\section{Dispersion dipole of the Be--Mg pair: inference of model parameters}

\subsection{Conventions}

Atomic units are used ($\hbar=e=m_{\mathrm e}=4\pi\varepsilon_0=1$), and repeated Cartesian indices are summed. Atom $A$ lies at the origin and atom $B$ at $R\hat z$. Both are neutral and in S states, their charge clouds do not overlap, and retardation is left out. The quadrupole moment is $\Theta_{\alpha\beta}=\tfrac12\sum_i q_i(3r_{i\alpha}r_{i\beta}-r_i^2\delta_{\alpha\beta})$. A dipole moment points from negative to positive charge.

With $\mathbf s$ the vector from $B$ to $A$, let $T_{\alpha\beta}=\partial_\alpha\partial_\beta s^{-1}$ and $T_{\alpha\beta\gamma}=\partial_\alpha\partial_\beta\partial_\gamma s^{-1}$, taken at $\mathbf s=-R\hat z$. The terms of the interaction needed below are
\begin{equation}
V=-p^A_\alpha T_{\alpha\beta}\,p^B_\beta-\tfrac13\Theta^A_{\alpha\beta}T_{\alpha\beta\gamma}\,p^B_\gamma ,
\label{eq:V}
\end{equation}
with nonzero elements
\begin{equation}
T_{zz}=\frac{2}{R^3},\quad T_{xx}=T_{yy}=-\frac1{R^3},\quad
T_{zzz}=\frac6{R^4},\quad T_{xxz}=T_{yyz}=-\frac3{R^4},
\label{eq:T}
\end{equation}
and those that follow by permuting indices.

\subsection{Dipole of each atom}

Let a static field $F_0$ along $z$ act on atom $A$ alone. The Hellmann--Feynman theorem gives the dipole of $A$ as $\mu_A=-\partial U/\partial F_0$ at $F_0=0$, where $U$ is the pair energy. In the presence of $F_0$, a further field $f_\alpha$ at imaginary frequency $iu$ induces the quadrupole moment $B_{\alpha z,\beta\gamma}(0,iu)F_0f_\alpha$. Isotropy, together with the symmetry and zero trace of the last index pair, leaves one scalar $B_A(0,iu)$:
\begin{equation}
B_{\alpha\delta,\beta\gamma}=B_A\left[\tfrac34(\delta_{\alpha\beta}\delta_{\delta\gamma}+\delta_{\alpha\gamma}\delta_{\delta\beta})-\tfrac12\delta_{\alpha\delta}\delta_{\beta\gamma}\right].
\label{eq:B}
\end{equation}

For an interaction $-X_iG_{ij}Y_j$, with $X_i$ acting on $A$ and $Y_j$ on $B$, second-order perturbation theory gives the dispersion energy
\begin{equation}
U=-\frac1{2\pi}\int_0^\infty \chi^A_{ik}(iu)\,G_{ij}G_{kl}\,\chi^B_{jl}(iu)\,du ,
\label{eq:U}
\end{equation}
where $\chi$ denotes the linear response functions. By parity, the dipole--dipole response of $A$ has no term linear in $F_0$. The leading linear term therefore pairs the dipole of $A$ with its quadrupole. This cross term occurs twice in Eq.~\eqref{eq:U}, with response $\tfrac13B_{\alpha z,\beta\gamma}F_0$. Because $T_{\beta\beta\delta}=0$, Eq.~\eqref{eq:B} gives $B_{\alpha z,\beta\gamma}T_{\beta\gamma\delta}=\tfrac32B_AT_{\alpha z\delta}$. Equation~\eqref{eq:T} gives $T_{\alpha\delta}T_{\alpha z\delta}=(12+3+3)/R^7=18/R^7$. Hence
\begin{equation}
\mu_A=-\frac{D_A}{R^7},\qquad
D_A=-\frac9\pi\int_0^\infty B_A(0,iu)\,\alpha_B(iu)\,du ,
\label{eq:D7}
\end{equation}
with $\alpha_B(iu)$ the polarisability of $B$. If $B_A<0$ at all $u$, then $D_A>0$ and the electrons of $A$ shift toward $B$. Interchanging the atoms reverses the axis, so the dipole of the pair along the direction from $A$ to $B$ is
\begin{equation}
\mu=\frac{D_B-D_A}{R^7}.
\label{eq:net}
\end{equation}
It vanishes for like atoms.

\subsection{Oscillator model}

Each atom is now modelled by a fixed charge $+q$ and a charge $-q$ bound to it by an isotropic harmonic force with angular frequency $\omega$. Its polarisability is $\alpha(iu)=\alpha/(1+u^2/\omega^2)$. A uniform field displaces the Gaussian cloud without changing its shape, so the quadrupole moment comes from the mean displacement $\bar z$ alone: $\Theta_{zz}=-q\bar z^2$. In a static field $F$, $\bar z=-\alpha F/q$ and
\begin{equation}
\Theta_{zz}=-\frac{\alpha^2F^2}{q}.
\label{eq:theta}
\end{equation}
With a static field and a field at frequency $iu$ together, the cross term of $\bar z^2$ gives
\begin{equation}
B(0,iu)=-\frac{2\alpha\,\alpha(iu)}{q}.
\label{eq:Bosc}
\end{equation}
The energy coefficient defined by $U=-C_{AB}/R^6$ is
\begin{equation}
C_{AB}=\frac3\pi\int_0^\infty\alpha_A(iu)\alpha_B(iu)\,du
=\frac32\,\alpha_A\alpha_B\frac{\omega_A\omega_B}{\omega_A+\omega_B}.
\label{eq:C6}
\end{equation}
Inserting Eq.~\eqref{eq:Bosc} into Eq.~\eqref{eq:D7} yields
\begin{equation}
D_A=6C_{AB}\,y_A,\qquad y_A=\frac{\alpha_A}{q_A}.
\label{eq:Dosc}
\end{equation}

Force balance on the moving charge gives the same result. The field gradient of $p^B$ contributes $\mu_A=-(\alpha_A/q_A)\,T_{\alpha z\delta}\langle p^A_\alpha p^B_\delta\rangle$. To first order in the dipole--dipole coupling, $\langle p^A_\alpha p^B_\delta\rangle=T_{\alpha\delta}C_{AB}/3$. The product is $-6C_{AB}\alpha_A/(q_AR^7)$.

\subsection{Data}

The values in Table~\ref{tab:data} were made for this exercise in the form that calculations on Be, Mg and their pairs would yield. They are rounded, and their errors are taken as independent. The entries $C_{\mathrm{BeBe}}$ and $C_{\mathrm{MgMg}}$ belong to pairs of like atoms. The quadrupole moment is that of a lone Mg atom in a static field $F=$ 0.005.

\begin{table}[h]
\caption{Data in atomic units, with standard errors.}
\label{tab:data}
\begin{tabular}{lcc}
Quantity & Value & Standard error\\
\hline
$\alpha_{\mathrm{Be}}$ & 37.8 & 0.1\\
$\alpha_{\mathrm{Mg}}$ & 71.5 & 0.2\\
$C_{\mathrm{BeBe}}$ & 214 & 1\\
$C_{\mathrm{MgMg}}$ & 633 & 3\\
$-\Theta_{zz}$ of Mg & 0.0985 & 0.0005\\
$10^6\mu$ at $R=$ 12 & 1715 & 4\\
$10^6\mu$ at $R=$ 13 & 985 & 4\\
$10^6\mu$ at $R=$ 14 & 582 & 4\\
$10^6\mu$ at $R=$ 16 & 232 & 4
\end{tabular}
\end{table}

Here $\mu$ is the dipole of Be--Mg, positive along the direction from Be to Mg. The task is to find $\omega$ and $q$ of both atoms, and from them $D_{\mathrm{Be}}$ and $D_{\mathrm{Mg}}$.

\subsection{Inversion}

For like atoms Eq.~\eqref{eq:C6} becomes $C_{AA}=\tfrac34\alpha_A^2\omega_A$, so
\begin{equation}
\omega_A=\frac{4C_{AA}}{3\alpha_A^2}.
\label{eq:omega}
\end{equation}
Elimination of both frequencies from Eq.~\eqref{eq:C6} gives the mixed coefficient, written $C$ from here on:
\begin{equation}
C=\frac{2C_{\mathrm{BeBe}}C_{\mathrm{MgMg}}}
{C_{\mathrm{BeBe}}\,\alpha_{\mathrm{Mg}}/\alpha_{\mathrm{Be}}+C_{\mathrm{MgMg}}\,\alpha_{\mathrm{Be}}/\alpha_{\mathrm{Mg}}}.
\label{eq:comb}
\end{equation}

The four dipoles have equal standard errors $\sigma_\mu$. Least squares for $\mu_i=S/R_i^7$, with $S=D_{\mathrm{Mg}}-D_{\mathrm{Be}}$, gives
\begin{equation}
S=\frac{\sum_i\mu_iR_i^{-7}}{\sum_iR_i^{-14}},\qquad
\sigma_S=\frac{\sigma_\mu}{\sqrt{\sum_iR_i^{-14}}}.
\label{eq:S}
\end{equation}
The fit yields $10^{-3}S=$ 61.53 with standard error 0.12. The sum of squared residuals divided by $\sigma_\mu^2$ is 2.2, below its expectation of 3 for four readings and one fitted parameter.

By Eqs.~\eqref{eq:net} and \eqref{eq:Dosc}, $S$ fixes the difference $y_{\mathrm{Mg}}-y_{\mathrm{Be}}$ and leaves the two charges undetermined. The quadrupole moment supplies the missing condition. With $\theta=-\Theta_{zz}$, Eq.~\eqref{eq:theta} gives
\begin{equation}
y_{\mathrm{Mg}}=\frac{\theta}{\alpha_{\mathrm{Mg}}F^2},\qquad
y_{\mathrm{Be}}=y_{\mathrm{Mg}}-\frac{S}{6C},
\label{eq:y}
\end{equation}
which amount to 55.1 and 27.1. The charges are $q=\alpha/y$.

\subsection{Propagation of errors}

Let $\varepsilon_x=\sigma_x/|x|$ be the relative standard error of $x$. All formulas below are of first order in the errors, and $F$ is taken as free of error. From Eq.~\eqref{eq:omega},
\begin{equation}
\varepsilon^2_{\omega_A}=\varepsilon^2_{C_{AA}}+4\varepsilon^2_{\alpha_A}.
\end{equation}
From $q_{\mathrm{Mg}}=\alpha_{\mathrm{Mg}}^2F^2/\theta$,
\begin{equation}
\varepsilon^2_{q_{\mathrm{Mg}}}=\varepsilon^2_\theta+4\varepsilon^2_{\alpha_{\mathrm{Mg}}}.
\end{equation}
With $g=\omega_{\mathrm{Be}}/(\omega_{\mathrm{Be}}+\omega_{\mathrm{Mg}})$, the logarithmic differential of Eq.~\eqref{eq:comb} is
\begin{equation}
\begin{aligned}
d\ln C={}&(1-g)\,d\ln C_{\mathrm{BeBe}}+g\,d\ln C_{\mathrm{MgMg}}\\
&+(1-2g)\,(d\ln\alpha_{\mathrm{Mg}}-d\ln\alpha_{\mathrm{Be}}).
\end{aligned}
\label{eq:dC}
\end{equation}
For the Be charge, define $k=y_{\mathrm{Mg}}/y_{\mathrm{Be}}=D_{\mathrm{Mg}}/D_{\mathrm{Be}}$. Then $S/(6Cy_{\mathrm{Be}})=k-1$, and Eq.~\eqref{eq:y} leads to
\begin{equation}
\begin{aligned}
d\ln q_{\mathrm{Be}}={}&-k\,d\ln\theta+(k-1)\,d\ln S\\
&-(k-1)\left[(1-g)\,d\ln C_{\mathrm{BeBe}}+g\,d\ln C_{\mathrm{MgMg}}\right]\\
&+\left[k-(k-1)(1-2g)\right]d\ln\alpha_{\mathrm{Mg}}\\
&+\left[1+(k-1)(1-2g)\right]d\ln\alpha_{\mathrm{Be}} .
\end{aligned}
\label{eq:dq}
\end{equation}
The data errors are independent, so $\varepsilon^2_{q_{\mathrm{Be}}}$ is the sum of the squared coefficients, each times the squared relative error of its datum. The variance of $C$ follows from Eq.~\eqref{eq:dC} in the same way.

The dipole coefficient of Mg is $D_{\mathrm{Mg}}=6Cy_{\mathrm{Mg}}$, so
\begin{equation}
\begin{aligned}
d\ln D_{\mathrm{Mg}}={}&d\ln\theta+(1-g)\,d\ln C_{\mathrm{BeBe}}+g\,d\ln C_{\mathrm{MgMg}}\\
&-2g\,d\ln\alpha_{\mathrm{Mg}}-(1-2g)\,d\ln\alpha_{\mathrm{Be}} .
\end{aligned}
\label{eq:dD}
\end{equation}
Since $D_{\mathrm{Be}}=D_{\mathrm{Mg}}-S$ and the data behind $D_{\mathrm{Mg}}$ are independent of $S$,
\begin{equation}
\sigma^2_{D_{\mathrm{Be}}}=\sigma^2_{D_{\mathrm{Mg}}}+\sigma_S^2 .
\label{eq:sD}
\end{equation}

\subsection{Inferred values}

\begin{table}[h]
\caption{Parameters and coefficients of the oscillator model inferred from Table~\ref{tab:data}, in atomic units.}
\label{tab:result}
\begin{tabular}{lcc}
Quantity & Value & Standard error\\
\hline
$\omega_{\mathrm{Be}}$ & 0.1997 & 0.0014\\
$\omega_{\mathrm{Mg}}$ & 0.1651 & 0.0012\\
$q_{\mathrm{Be}}$ & 1.394 & 0.018\\
$q_{\mathrm{Mg}}$ & 1.298 & 0.010\\
$C$ & 366.4 & 1.2\\
$10^{-3}D_{\mathrm{Be}}$ & 59.6 & 0.8\\
$10^{-3}D_{\mathrm{Mg}}$ & 121.1 & 0.8
\end{tabular}
\end{table}

The amplification factor $k$ is 2.03. An error of one per cent in the quadrupole moment of Mg thus changes $q_{\mathrm{Mg}}$ by one per cent and $q_{\mathrm{Be}}$ by 2.03 per cent. The quadrupole reading supplies 65 per cent of the variance of $q_{\mathrm{Be}}$, more than all other data together.

How strongly do the two inferred charges depend on the quadrupole reading? The plot shows both against $\theta$, with $F=$ 0.005 and all other data held at the values of Table~\ref{tab:data}; the vertical line marks the reading $\theta=$ 0.0985. Both charges fall as $\theta$ grows, but $q_{\mathrm{Be}}$ falls more steeply and drops below $q_{\mathrm{Mg}}$ at a value of $\theta$ above the reading.

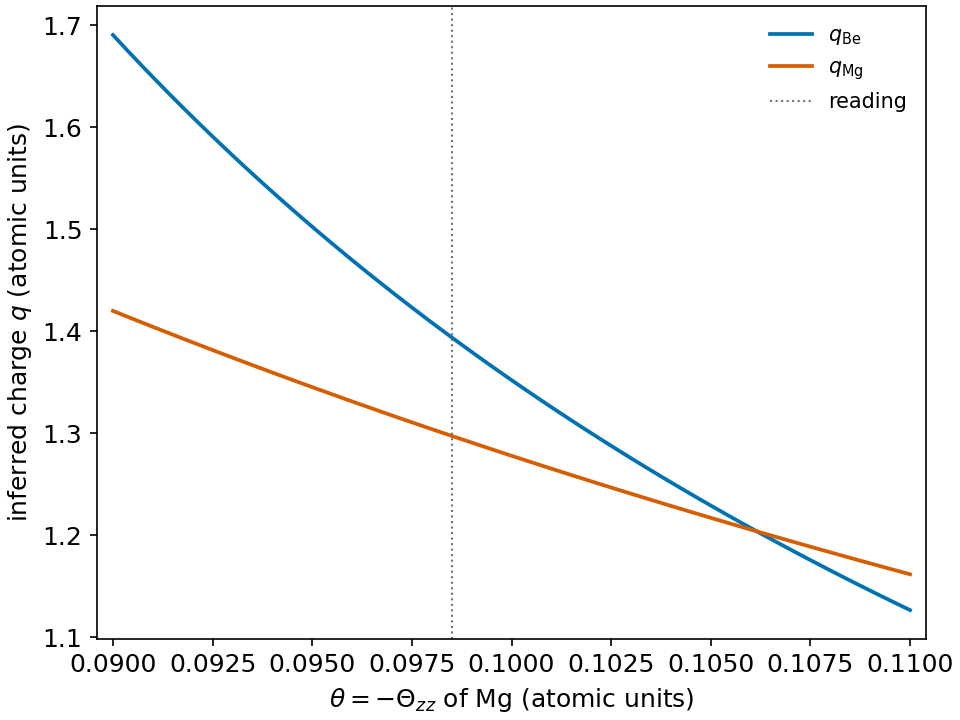

The errors of the two dipole coefficients are correlated. By Eq.~\eqref{eq:sD} their covariance is $\sigma^2_{D_{\mathrm{Mg}}}$, and the correlation coefficient is $\sigma_{D_{\mathrm{Mg}}}/\sigma_{D_{\mathrm{Be}}}=$ 0.99. The difference $S$ therefore has a smaller standard error than either coefficient.

The factor $k$ also shows which atom to choose for the quadrupole calculation. If the reading were taken on Be, the unknown would be $y_{\mathrm{Mg}}=y_{\mathrm{Be}}+S/(6C)$. A relative error of the reading would then enter $q_{\mathrm{Mg}}$ with the factor $1/k=$ 0.492, and $q_{\mathrm{Be}}$ with the factor 1. For equal relative errors of the reading, the atom with the smaller dispersion dipole is the better choice: its quadrupole moment determines the other charge with a reduced error, whereas the opposite choice enlarges it.